# Second-order Kubo response: limits and scaling

## The response function

Take a system with finitely many levels and the Hamiltonian $H=H_0-Af(t)$, with $A$ Hermitian and $f$ real. At $t\to-\infty$ it is in the canonical state $\rho_0$ of $H_0$ at temperature $T$, and afterwards it evolves without a bath. We write $\langle\cdot\rangle_0$ for averages in $\rho_0$ and $A(t)=e^{iH_0t/\hbar}Ae^{-iH_0t/\hbar}$ for the interaction picture.

In this picture $\dot\rho=(i/\hbar)f(t)[A(t),\rho]$. Iterating twice and using $\mathrm{Tr}(B[A,\rho])=\mathrm{Tr}([B,A]\rho)$ gives the second-order part of a Hermitian observable $B$:

$$\langle B(t)\rangle^{(2)}=\left(\frac{i}{\hbar}\right)^2\int_{-\infty}^{t}dt_1\int_{-\infty}^{t_1}dt_2\,\langle[[B(t),A(t_1)],A(t_2)]\rangle_0\,f(t_1)f(t_2).\tag{1}$$

Since $\rho_0$ is stationary, the kernel is a function of the delays $s_1=t-t_1$ and $s_2=t_1-t_2$:

$$\phi(s_1,s_2)=-\hbar^{-2}\langle[[B(s_1+s_2),A(s_2)],A(0)]\rangle_0 .$$

Write the drive as $f(t)=\sum_jf_je^{-iz_jt}$ with $z_j=\omega_j+i\eta$, where $\eta>0$ is the rate at which it is switched on. Real frequencies mean the limit $\eta\to0$. We define $\chi_2$ by

$$\langle B(t)\rangle^{(2)}=\sum_{j,k}\chi_2(z_j,z_k)f_jf_k\,e^{-i(z_j+z_k)t}.$$

A part antisymmetric in $j,k$ cancels from this sum, so we keep the symmetric part:

$$\chi_2(z_1,z_2)=\frac12\int_0^\infty\! ds_1\int_0^\infty\! ds_2\,\phi(s_1,s_2)\,e^{i(z_1+z_2)s_1}\left(e^{iz_1s_2}+e^{iz_2s_2}\right).\tag{2}$$

Now insert eigenstates of $H_0$, with populations $p_n$ and Bohr frequencies $\omega_{kn}=(E_k-E_n)/\hbar$. The four operator orderings and two frequency assignments give eight terms. The four with $B$ in the middle combine in pairs through

$$\frac{1}{\omega_{lk}-z_1-z_2}\left[\frac1{\omega_{kn}+z_1}-\frac1{\omega_{ln}-z_2}\right]=\frac{1}{(\omega_{kn}+z_1)(\omega_{ln}-z_2)}.$$

With $z_0=-z_1-z_2$, the six remaining terms are

$$\chi_2=\frac{1}{2\hbar^2}\sum_{\text{perm}}\sum_{n,k,l}\frac{p_n\,X_{nk}Y_{kl}Z_{ln}}{(\omega_{kn}+z_X)(\omega_{ln}-z_Z)},\tag{3}$$

where $(X,z_X),(Y,z_Y),(Z,z_Z)$ run over the permutations of the pairs $(B,z_0),(A,z_1),(A,z_2)$.

## Four symmetries

1. **Intrinsic permutation.** Equation (2) has $\chi_2(z_1,z_2)=\chi_2(z_2,z_1)$ by construction.

2. **Reality.** A commutator of Hermitian operators times $i$ is Hermitian, so $\phi$ is real. Conjugating (2) gives $\chi_2(-z_1^*,-z_2^*)=\chi_2(z_1,z_2)^*$, and at real frequencies $\chi_2(-\omega_1,-\omega_2)=\chi_2(\omega_1,\omega_2)^*$.

3. **Inversion.** Suppose a unitary operation leaves $H_0$ unchanged and reverses the signs of $A$ and $B$. It then leaves $\rho_0$ unchanged, while $\phi$ contains three odd factors. Hence $\phi=-\phi$ and $\chi_2=0$. Constants added to $A$ or $B$ drop out of the commutators and do not affect this result.

4. **Full permutation.** Equation (3) treats its three pairs alike, but the imaginary parts, $\eta$ for the inputs and $-2\eta$ for $z_0$, single out the output. Call the response lossless when none of $\omega_1$, $\omega_2$ and $\omega_0=-\omega_1-\omega_2$ equals a Bohr frequency, zero included. No denominator then vanishes at $\eta=0$, and the three real frequencies may be permuted, each taking its operator along. For $B=A$ this reads $\chi_2(\omega_1,\omega_2)=\chi_2(\omega_0,\omega_2)$.

## The charge-transfer model

The model system is a polar diatomic molecule of a process gas, with clamped nuclei a distance $R$ apart and its axis held along an electric field $F$. It has two orthonormal states: a covalent state $|C\rangle$ without dipole moment and an ionic state $|I\rangle$ with dipole moment $d=qR$, where $q$ is the elementary charge. With an energy offset $\Delta$ and a transfer energy $\tau>0$,

$$H_0=\Delta|I\rangle\langle I|-\tau\left(|I\rangle\langle C|+|C\rangle\langle I|\right),\qquad A=B=\mu=d\,|I\rangle\langle I|,\qquad f=F.$$

The gap is $E=\sqrt{\Delta^2+4\tau^2}$, and the mixing angle follows from $\cos\theta=\Delta/E$ and $\sin\theta=2\tau/E$. The ground state is $|g\rangle=\cos(\theta/2)|C\rangle+\sin(\theta/2)|I\rangle$ and the excited state is $|e\rangle=-\sin(\theta/2)|C\rangle+\cos(\theta/2)|I\rangle$. Therefore

$$\mu_{ge}=\frac d2\sin\theta,\qquad \delta\mu=\mu_{ee}-\mu_{gg}=d\cos\theta,\qquad w=p_g-p_e=\tanh\frac{E}{2k_BT}.$$

For the initial state $n=g$ in (3), subtract the constant $\mu_{gg}$ from $\mu$, which leaves the term $k=l=e$. For $n=e$, subtract $\mu_{ee}$ instead. This reverses the signs of $\delta\mu$ and of the Bohr frequency, and the sum over permutations is even in the latter. With $x_j=\hbar z_j/E$ and $i,j\in\{0,1,2\}$,

$$\chi_2=\frac{w\,\mu_{ge}^2\,\delta\mu}{2E^2}\sum_{i\ne j}\frac{1}{(1+x_i)(1-x_j)}.$$

Bringing the sum to a common denominator and using $x_0+x_1+x_2=0$ gives

$$\chi_2=\chi_0\,G(x_1,x_2),\qquad \chi_0=\frac34\,\frac{d^3}{E^2}\,w\sin^2\theta\cos\theta,\tag{4}$$

$$G=\frac{1-S/6}{(1-x_0^2)(1-x_1^2)(1-x_2^2)},\qquad S=x_0^2+x_1^2+x_2^2.\tag{5}$$

The function $G$ is symmetric in all three frequencies and regular at zero frequency, with $G(0,0)=1$. In the convention where the quadratic part of the dipole is $\beta F^2/2$, the first hyperpolarisability is $\beta=2\chi_2$.

## Dimensional analysis

Because $Af$ is an energy, $\chi_2$ has the dimension $[B][A]^2/\text{energy}^2$. The model has one dipole scale, $d$, so its response is $d^3/E^2$ times a function of ratios of energies. Five ratios organise the limits.

| Group | Definition | Meaning |
|---|---|---|
| $r$ | $\Delta/2\tau=\cot\theta$ | asymmetry against transfer |
| $x$ | $\hbar\omega/E$ | photon energy against gap |
| $\gamma$ | $\hbar\eta/E$ | switching rate against gap |
| $b$ | $E/2k_BT$ | gap against thermal energy |
| $y$ | $dF/E$ | field energy against gap |

The first four enter $\chi_2$, and $y$ is the expansion parameter behind (1). At fixed values of the groups, $\chi_2\propto R^3/E^2$. If all energies are scaled as $R^{-2}$, it grows as $R^7$.

## Asymmetry

Set $w=1$ and hold $\tau$ fixed. Equation (4) becomes

$$\chi_0=\frac{3d^3}{16\tau^2}\,\frac{r}{(1+r^2)^{5/2}}.$$

This is odd in $r$, so we take $r>0$. The binomial series gives the two regimes:

$$\chi_0=\frac{3d^3\Delta}{32\tau^3}\left(1-\frac52r^2+\dots\right)\quad(r\ll1),\qquad \chi_0=\frac{3d^3\tau^2}{\Delta^4}\left(1-\frac{5}{2r^2}+\dots\right)\quad(r\gg1).$$

The zero at $\Delta=0$ is the inversion rule: exchanging $|C\rangle$ and $|I\rangle$ then preserves $H_0$ and reverses $\mu-d/2$. At large $r$, two powers of $1/\Delta$ come from $\mu_{ge}^2$ and two from $1/E^2$.

The leading asymptotes cross at $r=1$. The derivative of $\chi_0$ is proportional to $1-4r^2$, so the maximum lies at $r=1/2$, where $\Delta=\tau$ and $\chi_0=3d^3/(25\sqrt5\,\tau^2)$.

Holding the gap fixed gives a different optimum. The factor $\sin^2\theta\cos\theta$ peaks at $\cos^2\theta=1/3$, which bounds the model by

$$|\chi_0|\le\frac{d^3}{2\sqrt3\,E^2}.$$

## Frequency

Let $\gamma\to0$. When all three frequencies are small, the numerator of (5) contributes $-S/6$ and the denominator $+S$:

$$G=1+\frac56S+\dots\tag{6}$$

For second-harmonic generation, a factor $1-x^2$ cancels:

$$G(x,x)=\frac{1}{(1-x^2)(1-4x^2)}.$$

This is negative between the two-photon pole $x=1/2$ and the one-photon pole $x=1$, and positive elsewhere for $x>0$. In terms of the detunings $\epsilon=1-2x$ and $\epsilon'=1-x$,

$$G(x,x)=\frac{4}{\epsilon(2-\epsilon)(1+\epsilon)(3-\epsilon)}=-\frac{1}{\epsilon'(2-\epsilon')(1-2\epsilon')(3-2\epsilon')}.$$

Expanding the regular factors gives four regimes.

| Regime | $G(x,x)$ with leading correction |
|---|---|
| $x\ll1$ | $1+5x^2$ |
| $\lvert\epsilon\rvert\ll1$ | $\frac{2}{3\epsilon}\left(1-\frac{\epsilon}{6}\right)$ |
| $\lvert\epsilon'\rvert\ll1$ | $-\frac{1}{6\epsilon'}\left(1+\frac{19\epsilon'}{6}\right)$ |
| $x\gg1$ | $\frac{1}{4x^4}\left(1+\frac{5}{4x^2}\right)$ |

We place the crossover from static to resonant response where $G(x,x)$ first reaches 2. This is the smaller root of $4x^4-5x^2+1/2=0$, namely $x^2=(5-\sqrt{17})/8$.

Full permutation symmetry makes the electro-optic response equal to that for optical rectification:

$$G(x,0)=G(x,-x)=\frac{1-x^2/3}{(1-x^2)^2}.$$

For $x\ll1$ this is $1+5x^2/3$, so its leading dispersion is one third that of the second harmonic. For $x\gg1$ it is $-(1-x^{-2}+\dots)/(3x^2)$. Keeping one frequency at zero thus changes the high-frequency decay from $x^{-4}$ to $x^{-2}$.

## Switching rate

At finite $\eta$ the two-photon detuning becomes $\epsilon=1-2x-2i\gamma$. On resonance, for $\gamma\ll1$, the table gives

$$G=\frac{i}{3\gamma}-\frac19+O(\gamma).$$

The leading term $2/(3\epsilon)$ has real and imaginary parts of equal size at $|1-2x|=2\gamma$. The crossover from a response limited by detuning to one limited by switching therefore lies at $|\hbar\omega-E/2|=\hbar\eta$.

A finite rate also breaks full permutation symmetry away from resonance. Exchange one input frequency $\omega$ with $\omega_0=-2\omega$, keeping $+i\eta$ on both inputs. The two values of $S$ differ by $18ix\gamma$, so for small $x$ and $\gamma$ equation (6) gives

$$G(x+i\gamma,\,x+i\gamma)-G(-2x+i\gamma,\,x+i\gamma)=15\,i\,x\gamma+\dots$$

For a drive that grows without oscillating, $G(i\gamma,i\gamma)=1/[(1+\gamma^2)(1+4\gamma^2)]$. This is $1-5\gamma^2+\dots$ for slow switching and $[1-5/(4\gamma^2)+\dots]/(4\gamma^4)$ for fast switching.

## Temperature

Temperature enters (4) through $w=\tanh b$. For $b\gg1$, $w=1-2e^{-2b}+\dots$, and for $b\ll1$, $w=b-b^3/3+\dots$. The leading asymptotes cross at $b=1$, that is at $k_BT=E/2$. Above this crossover the Kubo response tends to a $1/T$ law.

Without a bath, a slowly applied field leaves the populations unchanged, so $\chi_0$ is the static response of the isolated molecule. To obtain the isothermal response, let the populations re-equilibrate in the field. A static field replaces $\Delta$ by $\Delta-dF$ and the gap by $EQ$, with $Q=\sqrt{1-2y\cos\theta+y^2}$. The thermal dipole is then

$$\langle\mu\rangle_T=\frac d2\left[1-\frac{\cos\theta-y}{Q}\tanh(bQ)\right].\tag{7}$$

Its coefficient of $F^2$ is

$$\chi_T=\chi_0+\frac{d^3}{4E^2}\,\frac{\cos\theta}{\cosh^2b}\left(2b^2w\cos^2\theta-3b\sin^2\theta\right).$$

For $b\gg1$ and $\Delta\ne0$, the difference $\chi_T-\chi_0$ is $2(d^3/E^2)\,b^2e^{-2b}\cos^3\theta$ to leading order. For $b\ll1$ the terms linear in $b$ cancel, leaving

$$\chi_T=\frac{d^3\Delta}{16(k_BT)^3}+\dots$$

The two static responses thus agree as $T\to0$, whereas at high temperature they fall as $T^{-1}$ and $T^{-3}$.

Temperature, in the form $k_BT/E=1/(2b)$, is varied in the plot of $\chi_0$ and $\chi_T$, with the assumed parameters $\Delta$ = 3 eV and $\tau$ = 2 eV held fixed. The two responses share a plateau at low temperature and separate as $k_BT$ approaches the crossover at $E/2$. Well above it they become straight lines on the logarithmic axes, with slope $-1$ for the isolated molecule and $-3$ for the isothermal response.

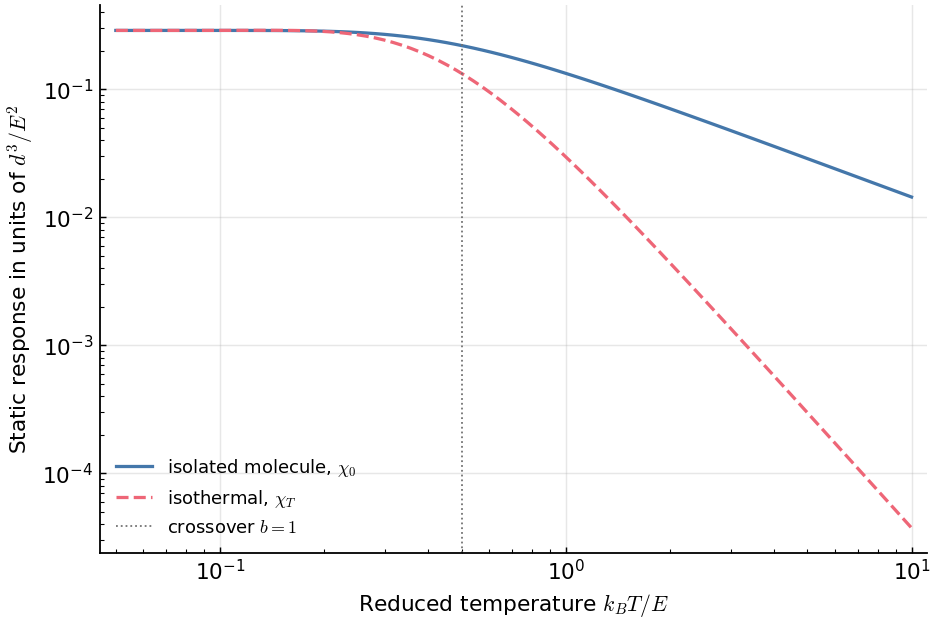

## Field strength

At $T=0$ the molecule follows its ground state in a slowly applied field, by the adiabatic theorem, since the gap stays at or above $2\tau$. Its dipole is (7) with the hyperbolic tangent replaced by 1. Then $\partial\langle\mu\rangle/\partial y=d\sin^2\theta/(2Q^3)$, and expanding and integrating gives

$$\langle\mu\rangle=\mu_{gg}+\frac d2\sin^2\theta\left[y+\frac32y^2\cos\theta+\frac12y^3(5\cos^2\theta-1)+\dots\right].\tag{8}$$

The quadratic term is $\chi_0F^2$, in agreement with (4). The zeros of $Q^2$ lie at $y=e^{\pm i\theta}$, so the series converges for $|y|<1$, that is for $|F|<E/d$. For $y\gg1$ the dipole saturates as $d\,[1-\sin^2\theta/(4y^2)+\dots]$.

The ratio of the cubic to the quadratic term is

$$\kappa=\frac{5\cos^2\theta-1}{3\cos\theta}\,y.$$

For $|r|\ll1$ its magnitude reaches 1 at $d|F|\approx3|\Delta|$. In a nearly symmetric molecule the cubic term therefore overtakes the quadratic one well inside the radius of convergence.

## Numbers for the model molecule

We assume the parameters $\Delta$ = 3 eV, $\tau$ = 2 eV and $R$ = 0.15 nm, so all results below are the model's. The conditions are $T$ = 300 K, $\hbar\omega$ = 1 eV, $\hbar\eta$ = 0.01 eV and $F$ = 1 V/nm.

| Quantity | Value |
|---|---|
| Gap $E$ | 5 eV |
| Ionic dipole $d$ | 7.20 D |
| Scale $d^3/E^2$ | 2.16 × 10⁻⁵⁰ C m³/V² |
| Static response $\chi_0$ | 6.23 × 10⁻⁵¹ C m³/V² |
| Static $\beta=2\chi_0$ | 389 atomic units |

The atomic unit is $q^3a_0^3/E_h^2$, with $a_0$ the Bohr radius and $E_h$ the hartree.

| Crossover | Condition | Location |
|---|---|---|
| Maximum at fixed $\tau$ | $r=1/2$ | $\Delta$ = 2 eV |
| Weak to strong asymmetry | $r=1$ | $\Delta$ = 4 eV |
| Second harmonic doubled | $G(x,x)=2$ | $\hbar\omega$ = 1.66 eV |
| Two-photon pole | $x=1/2$ | $\hbar\omega$ = 2.50 eV |
| Thermal mixing | $b=1$ | $T$ = 2.90 × 10⁴ K |
| Radius of convergence | $y=1$ | $F$ = 33.3 V/nm |

**Asymmetry.** The model has $r$ = 0.750, between the maximum and the crossing of the asymptotes. Its $\chi_0$ is 0.859 of the maximum at fixed $\tau$ and 0.998 of the bound at fixed gap.

**Frequency.** The drive has $x$ = 0.200, below the two-photon pole. For $\gamma\to0$ the second-harmonic factor is 1.240, against 1.200 from (6). The electro-optic factor is 1.071, against 1.067.

**Switching.** With $\gamma$ = 0.00200, tuning to the two-photon pole raises $|G|$ to 167.

**Temperature.** Here $b$ = 96.7, so $w$ differs from 1 by 2.0 × 10⁻⁸⁴.

**Field.** A static field of the given strength has $y$ = 0.0300. The quadratic term of (8) is 0.0270 times the linear term. The whole nonlinear part of the ground-state dipole is 1.0131 times $\chi_0F^2$, against $1+\kappa$ = 1.0133 from the leading correction.